## First-order charge-exchange error and its cancellation

A dose controller that collects charge counts ions correctly if every ion carries the charge assumed for it. Charge exchange in residual gas changes the charge per ion while leaving the number of dopant atoms the same. The derivation below follows the mean charge through the gas and then converts its change into a dose error.

### Premises and conventions

1. A steady beam of singly charged ions enters a field-free gas region of length $L$ and uniform molecular density $N$. The charge states are $i=0,1,2,3$, in units of the elementary charge $e$.
2. A collision changes the charge by one unit. The cross section per gas molecule for the change from $i$ to $j$ is $\sigma_{ij}$. Thus $\sigma_{10}$ describes electron capture by the singly charged ion, and $\sigma_{12}$ describes electron loss from it.
3. The ions keep their direction, and the cross sections keep their values along the path. No field separates the charge states between the gas and the wafer or cup.
4. The cup and the wafer receive the same flux density of dopant atoms, with the same distribution of charge states. The cup has aperture area $A$, and $\Gamma$ dopant atoms enter it per unit time.
5. The cup current is the charge carried by the fast particles. Secondary electrons are retained, and slow charges made in the gas are not collected.
6. The controller assigns one charge $e$ to each dopant atom and stops when the collected charge reaches its preset value.

Let $F_i$ be the fraction of dopant atoms in charge state $i$. The gas thickness traversed up to position $z$ is $x=Nz$, a number of molecules per unit area, and its final value is $X=NL$.

### Rate equations and conservation of flux

In a layer of thickness $dx$, an ion in state $i$ changes to state $j$ with probability $\sigma_{ij}\,dx$. Adding the gains and subtracting the losses of each state gives

$$
\begin{aligned}
\frac{dF_0}{dx}&=-\sigma_{01}F_0+\sigma_{10}F_1,\\
\frac{dF_1}{dx}&=\sigma_{01}F_0-(\sigma_{10}+\sigma_{12})F_1+\sigma_{21}F_2,\\
\frac{dF_2}{dx}&=\sigma_{12}F_1-(\sigma_{21}+\sigma_{23})F_2+\sigma_{32}F_3,\\
\frac{dF_3}{dx}&=\sigma_{23}F_2-\sigma_{32}F_3 .
\end{aligned}
$$

The initial values are $F_1(0)=1$ and $F_0(0)=F_2(0)=F_3(0)=0$.

Each term appears once with a plus sign and once with a minus sign, so the sum of the four equations is

$$
\frac{d}{dx}(F_0+F_1+F_2+F_3)=0 .
$$

The fractions therefore add up to 1 at every thickness. Together with premise 3, this means that $\Gamma$ is the same with and without gas: charge exchange leaves the dopant flux unchanged.

### Equation for the mean charge

The mean charge number per dopant atom is

$$
\bar q(x)=F_1+2F_2+3F_3 .
$$

Multiply the rate equation for $F_i$ by $i$ and add. The coefficient of each fraction is then the rate at which that state gains charge, minus the rate at which it loses charge:

$$
\frac{d\bar q}{dx}=\sigma_{01}F_0+(\sigma_{12}-\sigma_{10})F_1+(\sigma_{23}-\sigma_{21})F_2-\sigma_{32}F_3 .
$$

For example, $F_1$ enters with $-(\sigma_{10}+\sigma_{12})$ from the second rate equation and with $2\sigma_{12}$ from the third. Their sum is $\sigma_{12}-\sigma_{10}$.

At the entrance all ions are in state 1, hence

$$
\bar q(0)=1,\qquad \left.\frac{d\bar q}{dx}\right|_{0}=\sigma_{12}-\sigma_{10}.
$$

The rate equations are linear with constant coefficients, so their solution is a matrix exponential and has a convergent Taylor series in $x$. To first order,

$$
\bar q(X)=1+X(\sigma_{12}-\sigma_{10})+O(X^2).
$$

### Change of the cup current

Without gas the cup current is $I_0=e\Gamma$. With gas it is $I=e\Gamma\,\bar q(X)$, because $\Gamma$ is unchanged. The fractional current change is

$$
\boxed{\;\delta\equiv\frac{I-I_0}{I_0}=\bar q(X)-1=NL(\sigma_{12}-\sigma_{10})+O\big((NL)^2\big)\;}
$$

The signs can be read from the populations. To first order a fraction $NL\sigma_{10}$ arrives neutral, and each of these atoms contributes one charge too few. A fraction $NL\sigma_{12}$ arrives doubly charged, and each of these ions contributes one charge too many.

### From current to dose

Let $D_0$ be the intended dose. By premise 6 the preset charge is $Q_0=eAD_0$. The implant stops at the time $t$ for which

$$
e\Gamma(1+\delta)t=eAD_0 .
$$

The dose actually delivered is $D=\Gamma t/A$. Substituting $\Gamma t=AD_0/(1+\delta)$ gives

$$
D=\frac{D_0}{1+\delta}
$$

and the fractional dose error is

$$
\varepsilon\equiv\frac{D-D_0}{D_0}=-\frac{\delta}{1+\delta}
=-NL(\sigma_{12}-\sigma_{10})+O\big((NL)^2\big).
$$

The dose error has the opposite sign to the current change. If loss exceeds capture, the current is too high at first order, the controller stops early and the wafer is underdosed. If capture exceeds loss, the wafer is overdosed.

### Cancellation and the term that remains

The first-order error vanishes when

$$
\sigma_{12}=\sigma_{10}.
$$

The charge states still change in this case. The missing charge of the neutrals is balanced by the additional charge of the doubly charged ions.

The next term shows what this balance leaves behind. Differentiate the equation for $\bar q$ once more and insert the initial slopes of the fractions,

$$
F_0'(0)=\sigma_{10},\quad F_1'(0)=-(\sigma_{10}+\sigma_{12}),\quad F_2'(0)=\sigma_{12},\quad F_3'(0)=0 .
$$

The result is

$$
\bar q''(0)=\sigma_{01}\sigma_{10}-(\sigma_{12}-\sigma_{10})(\sigma_{12}+\sigma_{10})+\sigma_{12}(\sigma_{23}-\sigma_{21}),
$$

and the second-order contribution to $\delta$ is $\tfrac12(NL)^2\,\bar q''(0)$. For $\sigma_{12}=\sigma_{10}=\sigma$ the middle term drops out, leaving

$$
\delta=\tfrac12(NL)^2\,\sigma\,(\sigma_{01}+\sigma_{23}-\sigma_{21})+O\big((NL)^3\big).
$$

The cancellation is thus a first-order statement. A second collision can change the charge of a neutral or a doubly charged ion, and the rates of these second steps need not balance.

### Numerical illustration: $\mathrm{B^+}$ in nitrogen

Consider $\mathrm{B^+}$ at 1 MeV crossing 3 m of nitrogen at a pressure of 10⁻⁵ torr and a temperature of 300 K. The intended dose is 10¹³ cm$^{-2}$. The cross sections per molecule in the table are assumed parameters of a model beam at this energy, chosen so that electron loss exceeds capture. The results therefore belong to the model.

| Process | Symbol | Assumed value (cm$^2$) |
|---|---|---|
| capture, 1 to 0 | $\sigma_{10}$ | 5 × 10⁻¹⁷ |
| loss, 1 to 2 | $\sigma_{12}$ | 3 × 10⁻¹⁶ |
| loss, 0 to 1 | $\sigma_{01}$ | 5 × 10⁻¹⁶ |
| capture, 2 to 1 | $\sigma_{21}$ | 1.5 × 10⁻¹⁶ |
| loss, 2 to 3 | $\sigma_{23}$ | 10⁻¹⁶ |
| capture, 3 to 2 | $\sigma_{32}$ | 3 × 10⁻¹⁶ |

**Gas thickness.** With the ideal-gas law, $N=p/(k_BT)$ is 3.22 × 10¹¹ cm$^{-3}$. The thickness $NL$ is 9.66 × 10¹³ cm$^{-2}$.

**Populations.** To first order, 0.483 % of the boron arrives neutral and 2.90 % arrives doubly charged.

**Current.** The difference of these two fractions gives the first-order current change, $\delta$ = +2.41 %. The second-order term adds −0.0361 %. The matrix exponential of the four rate equations, which contains all orders, gives $\delta$ = +2.38 %.

The first-order expansion of $\delta$ in $NL$ is plotted against the nitrogen pressure together with the all-order result, for a path of 3 m at 300 K and the cross sections of the table. The two nearly coincide at the pressure of the illustration, and at higher pressure the first-order line runs increasingly above the full curve. The third curve has $\sigma_{10}$ raised to the value of $\sigma_{12}$: it starts with zero slope, but a positive current change remains and grows with pressure.

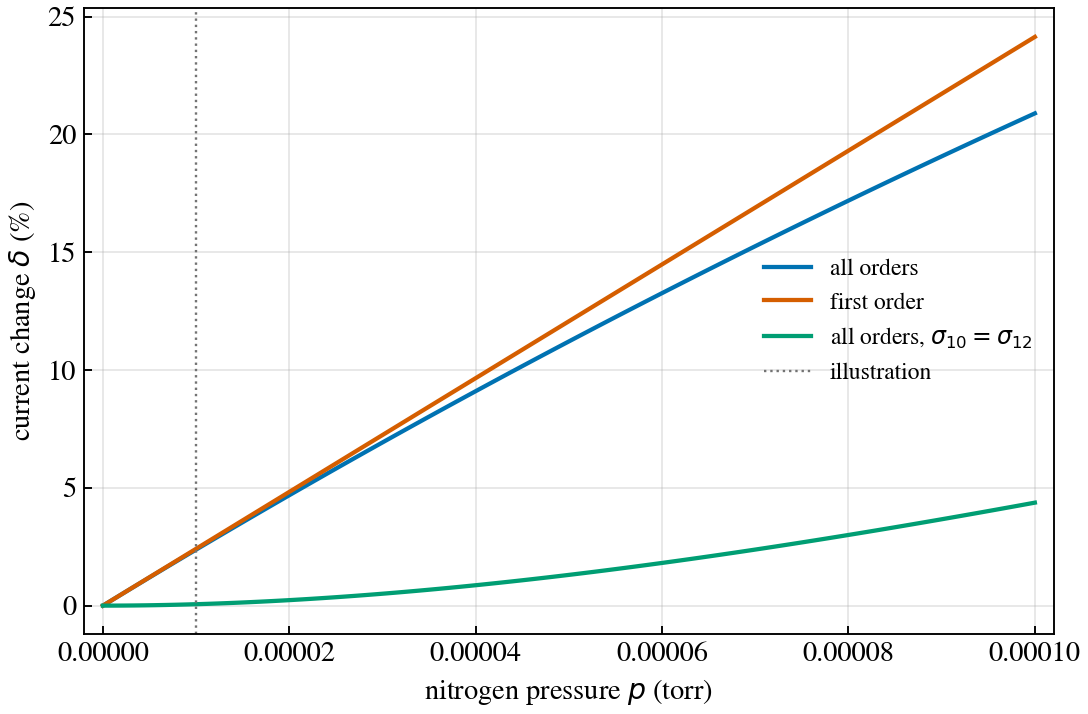

**Dose.** With the all-order value of $\delta$, the delivered dose $D_0/(1+\delta)$ is 9.77 × 10¹² cm$^{-2}$. The dose error is −2.32 %, an underdose. The controller would deliver the intended dose if its preset charge were multiplied by $1+\delta$, that is, by 1.024.